**Lecturer:** Take a model boron-doped SiGe extension with acceptor density $N$ = 3 × 10¹⁹ cm⁻³, under one planar gate face. The gate sits $V$ = 0.5 V beyond flat band, in the direction that depletes holes. How does the overlap capacitance per area respond if we change one thing at a time: halve $N$, double $V$, double the dielectric thickness $d$, or reverse the sign of $V$?

**Student:** Overlap capacitance is set by the dielectric. Why should the first two matter at all?

**Lecturer:** Because the extension is a semiconductor. Let $V=V_G-V_{\rm ext}-V_{FB}$, positive for depletion. Assume uniform, fully ionised acceptors, a sharp depletion edge, no change in trapped charge, and holes that follow the signal. A depleted width $W$ holds a charge of magnitude $Q=qNW$ per area. The voltage divides between dielectric and semiconductor:

$$V=\frac{Q}{C_{ox}}+\frac{Q^2}{2qN\varepsilon_s}.$$

**Student:** That gives charge. I asked about capacitance.

**Lecturer:** Differentiate. With $C_{ov}=dQ/dV$,

$$\frac{1}{C_{ov}}=\frac{1}{C_{ox}}+\frac{Q}{qN\varepsilon_s}.$$

Square this and use the voltage equation to eliminate $Q$:

$$\frac{1}{C_{ov}^2}=\frac{1}{C_{ox}^2}+\frac{2V}{qN\varepsilon_s},\qquad C_{ov}=\frac{C_{ox}}{\sqrt{1+u}},\qquad u=\frac{2C_{ox}^2V}{qN\varepsilon_s}.$$

This holds for $V\ge 0$, until inversion sets in or $W$ reaches the extension thickness. Now predict, without numbers. At each change $V$ is measured from the new flat band.

**Student:** Halving $N$: the gate must uncover a wider layer, so $C_{ov}$ falls. By half?

**Lecturer:** Look at $1/C_{ov}^2$. Its second term doubles and its first stays put, so the sum less than doubles. $C_{ov}$ therefore falls by less than a factor $\sqrt2$.

**Student:** And doubling $V$ is a separate effect.

**Lecturer:** Separate cause, same capacitance. $V$ and $N$ enter through $V/N$ alone, so the two changes give equal $C_{ov}$. Since $W=\varepsilon_s(1/C_{ov}-1/C_{ox})$, they also give equal $W$.

**Student:** Then they are the same electrostatic state.

**Lecturer:** No. The semiconductor drop is $\psi_s=qNW^2/(2\varepsilon_s)$. At equal $W$, it is twice as large for doubled $V$ as for halved $N$. Doubled $V$ is therefore closer to inversion, if both have the same onset potential.

**Student:** Doubling $d$ must at least halve the capacitance. $C_{ox}$ halves, after all.

**Lecturer:** $1/C_{ox}^2$ quadruples, but the depletion term does not change. The sum less than quadruples, so $C_{ov}$ falls by less than half. Physically, the thicker dielectric takes more voltage per unit charge, so $Q$ and $W$ shrink and offset part of the loss.

**Student:** So which hurts more, halving $N$ or doubling $d$?

**Lecturer:** Compare the factors multiplying $1/C_{ov}^2$:

$$\frac{1+2u}{1+u}\quad\text{and}\quad\frac{4+u}{1+u}.$$

They are equal at $u=3$. Below that, doubling $d$ costs more; above it, halving $N$ does.

**Student:** Fine, numbers.

**Lecturer:** Assume a dielectric of thickness 1 nm and relative permittivity 4, and a semiconductor of relative permittivity 13. Then $C_{ox}=\varepsilon_{ox}/d$ is 0.0354 F/m² and $u$ = 2.27, below 3.

| Case | $C_{ov}$ (F/m²) | Change in $C_{ov}$ | $W$ (nm) | $\psi_s$ (V) |
|---|---:|---:|---:|---:|
| Starting point | 0.0196 | – | 2.62 | 0.144 |
| $N$ halved | 0.0151 | −23.2 % | 4.40 | 0.202 |
| $V$ doubled | 0.0151 | −23.2 % | 4.40 | 0.403 |
| $d$ doubled | 0.0141 | −27.8 % | 1.64 | 0.0559 |

**Student:** You still owe me a check that the formula applies in every row.

**Lecturer:** Assume an extension thickness of 10 nm and an inversion onset at $\psi_s$ = 0.9 V. Every $W$ and every $\psi_s$ in the table lies below its limit.

**Student:** Then reversing the bias is easy: put $-V$ into the formula.

**Lecturer:** Try it. The radicand becomes $1-u$ = −1.27, which is negative, so there is no real capacitance. The premise has failed: reversed bias attracts holes instead of uncovering acceptors. Model those holes as a sheet at the dielectric interface. The depletion layer then drops out of the series connection, and $C_{ov}=C_{ox}$.

**Student:** So the sign is upward, and the size is whatever depletion had taken away?

**Lecturer:** Yes. The ratio to the starting value is $\sqrt{1+u}$, a rise of 80.8 % in this model. Halved doping, doubled depleting voltage and a doubled dielectric thickness lower the overlap capacitance; reversal into accumulation raises it.

At what gate voltage does halving $N$ start to cost more than doubling $d$? The plot shows $C_{ov}$ against $V$ for the starting extension, with $N$ = 3 × 10¹⁹ cm⁻³ and $d$ = 1 nm, and for each of these two changes, with the relative permittivities held at 4 and 13. The two changed curves cross at $V$ = 0.66 V, where $u=3$ for the starting extension, while for $V<0$ every curve is flat at its own $C_{ox}$.

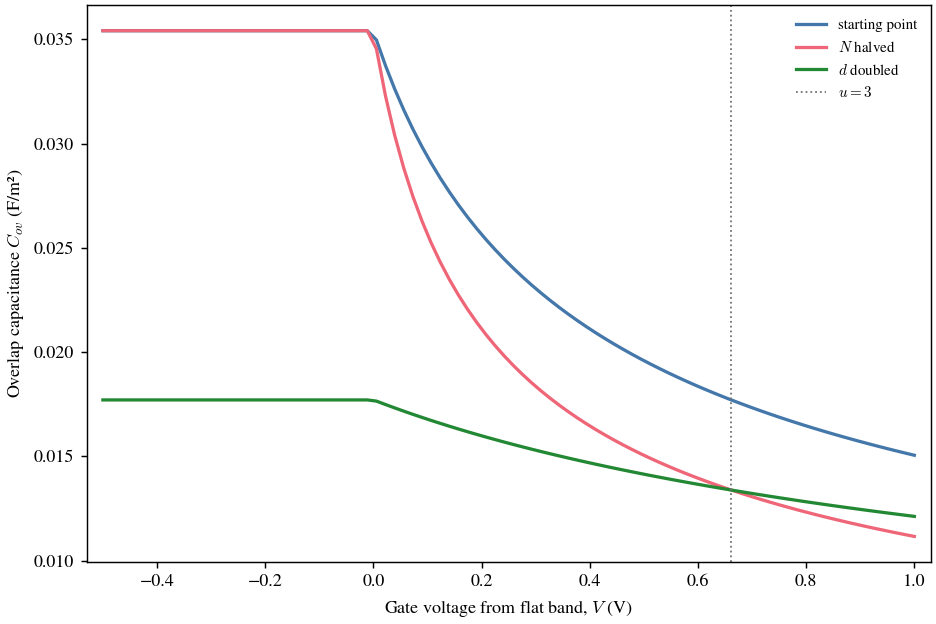

